\section*{Comments on momentum conservation in a solvent-free 1:1 salt}

\paragraph{1. Beside the result.}
A liquid consists of cations of charge $+e$ and molar mass $M_+$ and anions of charge $-e$ and molar mass $M_-$, without solvent; $M=M_++M_-$. Molar fluxes $\mathbf J_i$ are counted relative to the barycentric (mass-average) velocity. A force $\mathbf X_j$ acts per mole of species $j$, and the linear law is $\mathbf J_i=\sum_j L_{ij}\mathbf X_j$. With the conductivity $\kappa>0$ and the Faraday constant $F$, the claim is
\begin{equation}
L_{++}=\frac{\kappa M_-^2}{F^2M^2},\quad
L_{--}=\frac{\kappa M_+^2}{F^2M^2},\quad
L_{+-}=L_{-+}=-\frac{\kappa M_+M_-}{F^2M^2}.
\label{main}
\end{equation}
Three consequences are derived below: the cation transference number is $M_-/M$, the motion of cations and anions is anticorrelated, and a conductivity below the Nernst--Einstein value requires negative correlations between distinct ions of like charge.

\paragraph{2. Beside the word ``liquid'': the premises.}
Take $N$ cations and $N$ anions in a volume $V$ with periodic boundaries. The motion is classical, the fluid is isotropic and in equilibrium at temperature $T$, and no walls or outside bodies exchange momentum with it. The potential energy does not change when all particles are displaced together. The frame is the one in which the total momentum vanishes. The time integrals used below are assumed to converge, and bulk values are their limits for $N\to\infty$ at fixed $N/V$.

An ion may have many atoms. Its mass is $m_\pm=M_\pm/N_A$, with $N_A$ the Avogadro constant, and its velocity $\mathbf v$ is that of its centre of mass. Write $m=m_++m_-$, and let $\mathbf W_+$ and $\mathbf W_-$ be the sums of $\mathbf v$ over all cations and over all anions.

\paragraph{3. Beside ``momentum is conserved'': also when a field is on?}
A uniform field $\mathbf E$ pulls on every ion, so conservation has to be checked. The internal forces add up to zero, because the potential energy is unchanged by a common displacement. The field contributes $Ne\mathbf E$ on the cations and $-Ne\mathbf E$ on the anions. Hence
\begin{equation}
\frac{d}{dt}\left(m_+\mathbf W_++m_-\mathbf W_-\right)=Ne\mathbf E-Ne\mathbf E=0 .
\end{equation}
The total momentum starts at zero and stays there:
\begin{equation}
m_+\mathbf W_+(t)=-m_-\mathbf W_-(t)\quad\text{at every }t .
\label{mom}
\end{equation}
This is a relation between the instantaneous sums, fluctuations included, and not merely between their averages.

\paragraph{4. Beside the symbol $L_{ij}$: what defines it?}
The coefficients are defined by the Green--Kubo formula of linear response,
\begin{equation}
L_{ij}=\frac{1}{3VN_A^2k_BT}\int_0^\infty\langle\mathbf W_i(t)\cdot\mathbf W_j(0)\rangle\,dt ,
\label{gk}
\end{equation}
where the average is over equilibrium without a field. The factor $1/3$ comes from isotropy, since the dot product adds three equal Cartesian parts. The factor $1/N_A^2$ appears because both fluxes and forces are counted per mole.

In a uniform field $\mathbf X_\pm=\pm F\mathbf E$, and the current density is $\mathbf i=F(\mathbf J_+-\mathbf J_-)$. Inserting the linear law gives
\begin{equation}
\kappa=F^2\left(L_{++}+L_{--}-L_{+-}-L_{-+}\right).
\label{kap}
\end{equation}

\paragraph{5. Beside ``charge $\pm e$'': does the shape of the ion matter?}
In a polyatomic ion the centre of charge need not coincide with the centre of mass. The sum $\mathbf P$ of the ionic dipoles, each taken about its centre of mass, then adds $d\mathbf P/dt$ to the total current. For ions of bounded size $\mathbf P$ is bounded, so the time average $[\mathbf P(t)-\mathbf P(0)]/t$ of this addition tends to zero.

The field also acts on the dipoles, and this could drive $\mathbf W_i$. The response is proportional to
\begin{equation}
\int_0^\infty\langle\mathbf W_i(t)\cdot\dot{\mathbf P}(0)\rangle\,dt
=\langle\mathbf W_i(0)\cdot\mathbf P(0)\rangle-\lim_{t\to\infty}\langle\mathbf W_i(t)\cdot\mathbf P(0)\rangle ,
\end{equation}
because stationarity turns the derivative of $\mathbf P$ into minus the derivative with respect to $t$. The first term vanishes, since reversing all momenta leaves the equilibrium distribution and $\mathbf P$ unchanged but reverses $\mathbf W_i$. The second vanishes if correlations decay, which is taken as a premise. Equation \eqref{kap} therefore holds for the steady current of polyatomic ions too.

\paragraph{6. Beside ``it follows that'': the missing algebra.}
Introduce the difference $\mathbf U=\mathbf W_+-\mathbf W_-$. Substituting $\mathbf W_-=-(m_+/m_-)\mathbf W_+$ from \eqref{mom} gives $\mathbf U=(m/m_-)\mathbf W_+$, so that
\begin{equation}
\mathbf W_+=\frac{m_-}{m}\mathbf U,\qquad \mathbf W_-=-\frac{m_+}{m}\mathbf U .
\label{wu}
\end{equation}
Every correlation function in \eqref{gk} is thus a fixed multiple of that of $\mathbf U$. Equations \eqref{gk} and \eqref{kap} combine to
\begin{equation}
\frac{\kappa}{F^2}=\frac{1}{3VN_A^2k_BT}\int_0^\infty\langle\mathbf U(t)\cdot\mathbf U(0)\rangle\,dt .
\label{ku}
\end{equation}
The multipliers are $(m_-/m)^2$ for $L_{++}$, $(m_+/m)^2$ for $L_{--}$ and $-m_+m_-/m^2$ for both mixed coefficients. Since $m_\pm/m=M_\pm/M$, this is \eqref{main}. The equality $L_{+-}=L_{-+}$ has come out of momentum conservation; Onsager's reciprocity was not used.

\paragraph{7. Beside ``transference number'': a ratio of masses?}
The transference number $t_+$ is the share of the current carried by cations in a uniform field, in the stated frame. From $F\mathbf J_+=F^2(L_{++}-L_{+-})\mathbf E$ and $\mathbf i=\kappa\mathbf E$,
\begin{equation}
t_+=\frac{F^2(L_{++}-L_{+-})}{\kappa}=\frac{M_-^2+M_+M_-}{M^2}=\frac{M_-}{M},
\qquad t_-=\frac{M_+}{M}.
\label{tp}
\end{equation}
The lighter ion carries the larger share. No mobility enters: the two species have equal concentrations and opposite momenta, so their mean speeds are in the inverse ratio of their masses. In this frame $t_+$ therefore contains no information on the friction between the ions.

\paragraph{8. Beside ``a single coefficient'': could a field measurement alone give all $L_{ij}$?}
A uniform field determines the differences $L_{++}-L_{+-}$ and $L_{--}-L_{-+}$. Adding one constant $s$ to all four coefficients leaves both differences, and hence the response, unchanged. The constant is fixed by requiring zero total momentum for each force separately, that is, $M_+L_{+j}+M_-L_{-j}=0$ for $j=+$ and for $j=-$. After the addition the left side becomes $Ms$, so $s=0$.

The same condition shows what the matrix cannot do. For forces proportional to mass, $\mathbf X_j=M_j\mathbf g$, both fluxes vanish: a common acceleration produces no motion relative to the centre of mass. The determinant of $L$ is accordingly zero. The dissipation per volume is
\begin{equation}
\sum_{ij}L_{ij}\,\mathbf X_i\cdot\mathbf X_j=\frac{\kappa}{F^2}\left|\frac{M_-\mathbf X_+-M_+\mathbf X_-}{M}\right|^2\ge0 ,
\label{diss}
\end{equation}
and for $\mathbf X_\pm=\pm F\mathbf E$ it reduces to the Joule heat $\kappa E^2$.

\paragraph{9. Beside ``anticorrelated'': do opposite charges not attract?}
The word refers to the sign of $L_{+-}$, which is the time integral of a correlation between velocity sums. It is negative because $\kappa>0$. It says nothing about the distance between neighbours.

The origin of the sign is visible at $t=0$. Let $\mathbf a_i$ be independent Maxwell velocities with $\langle\mathbf a_i\cdot\mathbf a_j\rangle=3k_BT\,\delta_{ij}/m_i$. Subtracting the centre-of-mass velocity gives $\mathbf v_i=\mathbf a_i-\sum_k m_k\mathbf a_k/(Nm)$. The two mixed terms of the product contribute $-3k_BT/(Nm)$ each, and the square of the subtracted velocity contributes $+3k_BT/(Nm)$. Therefore
\begin{equation}
\langle\mathbf v_i\cdot\mathbf v_j\rangle=3k_BT\left(\frac{\delta_{ij}}{m_i}-\frac{1}{Nm}\right).
\label{eq0}
\end{equation}
Each pair of distinct ions has a correlation of order $1/N$, but there are $N^2$ cation--anion pairs. Their sum is
\begin{equation}
\langle\mathbf W_+\cdot\mathbf W_-\rangle=-\frac{3Nk_BT}{m},\qquad
\langle\mathbf W_+\cdot\mathbf W_+\rangle=\frac{3Nk_BT\,m_-}{m_+m}.
\label{w0}
\end{equation}
Both sums are proportional to $N$, so the anticorrelation survives in a large system. The interaction potential does not enter \eqref{w0}.

\paragraph{10. Beside the time integral: a dynamics in which it can be done.}
Consider a model in which the sums relax by mutual friction with coefficient $\zeta$:
\begin{equation}
m_+\dot{\mathbf W}_+=-\zeta(\mathbf W_+-\mathbf W_-),\qquad
m_-\dot{\mathbf W}_-=\zeta(\mathbf W_+-\mathbf W_-).
\end{equation}
Adding the equations shows that momentum is conserved. Dividing by the masses and subtracting gives $\dot{\mathbf U}=-\lambda\mathbf U$ with $\lambda=\zeta m/(m_+m_-)$. By Onsager's regression hypothesis the equilibrium correlations decay in the same way, so every one of them is its value at $t=0$ times $e^{-\lambda t}$.

From \eqref{w0} and its counterpart for the anions, $\langle\mathbf U\cdot\mathbf U\rangle=3Nk_BT\,m/(m_+m_-)$. Integration in \eqref{ku} and \eqref{gk} yields
\begin{equation}
\kappa=\frac{Ne^2}{V\zeta},\qquad
F^2L_{+-}=-\frac{Ne^2}{Vm\lambda}=-\kappa\,\frac{m_+m_-}{m^2},
\label{model}
\end{equation}
in agreement with \eqref{main}. A steady field gives the same picture: the force balance $\zeta(\mathbf w_+-\mathbf w_-)=e\mathbf E$ for the mean velocities $\mathbf w_\pm=\mathbf W_\pm/N$, together with $m_+\mathbf w_++m_-\mathbf w_-=0$, gives $\mathbf w_+=(m_-/m)\,e\mathbf E/\zeta$. The friction sets $\kappa$; the masses divide the current.

\paragraph{11. Beside ``deviation from Nernst--Einstein'': which term is responsible?}
Split $L_{++}$ into a self part, in which a cation is correlated with itself, and a distinct part $L_{++}^{d}$ from pairs of different cations; do the same for the anions. The self-diffusion coefficient is $D_\pm=\frac13\int_0^\infty\langle\mathbf v_1(t)\cdot\mathbf v_1(0)\rangle dt$ for one ion of the species. With the salt concentration $c=N/(N_AV)$ and the gas constant $R=N_Ak_B$, the $N$ equal self terms in \eqref{gk} add up to $cD_\pm/(RT)$. Thus
\begin{equation}
L_{++}=\frac{cD_+}{RT}+L_{++}^{d},\qquad L_{--}=\frac{cD_-}{RT}+L_{--}^{d}.
\label{split}
\end{equation}
The Nernst--Einstein conductivity keeps the self parts alone:
\begin{equation}
\kappa_{NE}=\frac{F^2c\,(D_++D_-)}{RT}.
\label{ne}
\end{equation}
Insert \eqref{split} into \eqref{kap} and replace $L_{+-}$ by \eqref{main}. The result is
\begin{equation}
\kappa-\kappa_{NE}=F^2\left(L_{++}^{d}+L_{--}^{d}\right)+\frac{2\kappa M_+M_-}{M^2}.
\label{def}
\end{equation}
The last term is the cation--anion contribution, and it is positive: opposite charges moving in opposite directions add to the current. It cannot lower $\kappa$. If $\kappa<\kappa_{NE}$, the sum of the like-ion distinct terms must be negative, and its magnitude must exceed the deficit by $2\kappa M_+M_-/M^2$. Even at $\kappa=\kappa_{NE}$ this sum is negative, so agreement with \eqref{ne} does not show that distinct ions move independently.

The argument fixes the sign of the sum, not of each member. For the cations, \eqref{main} and \eqref{split} show that $L_{++}^{d}$ is negative when $\kappa(M_-/M)^2<F^2cD_+/(RT)$, and the anion condition follows by exchanging the signs.

\paragraph{12. Beside ``barycentric'': what another frame would change.}
Let the reference velocity be $\mathbf u=\omega_+\mathbf w_++\omega_-\mathbf w_-$ with $\omega_++\omega_-=1$ and both weights non-negative. Then $\mathbf w_+-\mathbf u=\omega_-(\mathbf w_+-\mathbf w_-)$ and $\mathbf w_--\mathbf u=-\omega_+(\mathbf w_+-\mathbf w_-)$. Repeating comment 6 with these factors gives
\begin{equation}
L_{++}^{\omega}=\frac{\omega_-^2\kappa}{F^2},\quad
L_{--}^{\omega}=\frac{\omega_+^2\kappa}{F^2},\quad
L_{+-}^{\omega}=-\frac{\omega_+\omega_-\kappa}{F^2},\quad t_+^{\omega}=\omega_- .
\label{frame}
\end{equation}
The barycentric choice is $\omega_\pm=M_\pm/M$. The conductivity is the same in all these frames, because $\mathbf u$ cancels from $\mathbf w_+-\mathbf w_-$.

The self parts are the same as well. By the equivalence of the cations, $\langle\mathbf v_1(t)\cdot\mathbf u(0)\rangle=\langle\mathbf W_+(t)\cdot\mathbf u(0)\rangle/N$. The integrated correlations of the $\mathbf W_i$ grow as $N$, since the $L_{ij}$ are finite, and $\mathbf u$ contains a further factor $1/N$; the correction to $D_+$ therefore falls as $1/N$. The same holds for $D_-$ and for the term quadratic in $\mathbf u$.

In \eqref{def} the last term becomes $2\kappa\omega_+\omega_-$. A deficit still requires a negative like-ion sum, but the size of that sum depends on the frame. With the anions at rest, $\omega_-=1$, the mixed term vanishes and the like-ion sum equals the whole difference $F^{-2}(\kappa-\kappa_{NE})$.

\paragraph{13. Beside the formula: numbers for BMIM BF$_4$ at 298 K.}
The interior of a BMIM BF$_4$ layer serving as gate electrolyte of a two-dimensional channel is modelled as the periodic bulk of comment 2. The ion masses are 139.22 amu for the cation C$_8$H$_{15}$N$_2^+$ and 86.80 amu for BF$_4^-$. The remaining inputs are assumed model parameters: $\kappa=\;$0.35 S/m, $c=\;$5000 mol/m$^3$, $D_+=\;$15 $\mu$m$^2$/s and $D_-=\;$14 $\mu$m$^2$/s.

The masses alone give $t_+=\;$0.384 and $t_-=\;$0.616 by \eqref{tp}. The heavier cation carries the smaller share. Equation \eqref{main} gives, in S/m,
\begin{itemize}
\item $F^2L_{++}=\;$0.0516,
\item $F^2L_{--}=\;$0.133,
\item $F^2L_{+-}=\;$−0.0828.
\end{itemize}
The first two minus twice the third restore the assumed $\kappa$.

Equation \eqref{ne} gives $\kappa_{NE}=\;$0.545 S/m, so the model liquid has a deficit of 0.195 S/m. The cation--anion term of \eqref{def} contributes 0.166 S/m with a positive sign. The distinct terms $F^2L_{++}^{d}=\;$−0.230 S/m and $F^2L_{--}^{d}=\;$−0.130 S/m are both negative. Their sum, −0.360 S/m, outweighs the positive term and produces the deficit of the model.

The like-ion distinct sum is compared with the cation–anion term and with their total $\kappa-\kappa_{NE}$ as $\kappa$ is varied, with the BMIM BF$_4$ masses, $T=\;$298 K, $c=\;$5000 mol/m$^3$, $D_+=\;$15 $\mu$m$^2$/s and $D_-=\;$14 $\mu$m$^2$/s held fixed. At $\kappa=\kappa_{NE}$ the total vanishes, but only because a like-ion sum of −0.258 S/m cancels the positive cation–anion term. The like-ion sum itself reaches zero only at $\kappa=\;$1.03 S/m, well above the Nernst–Einstein value.

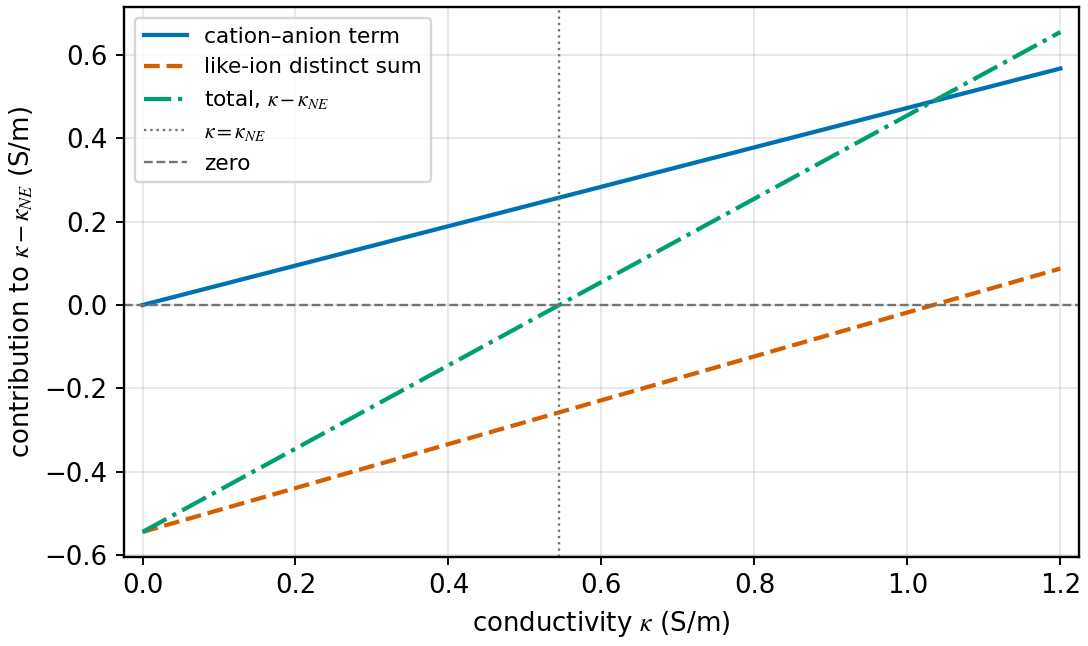

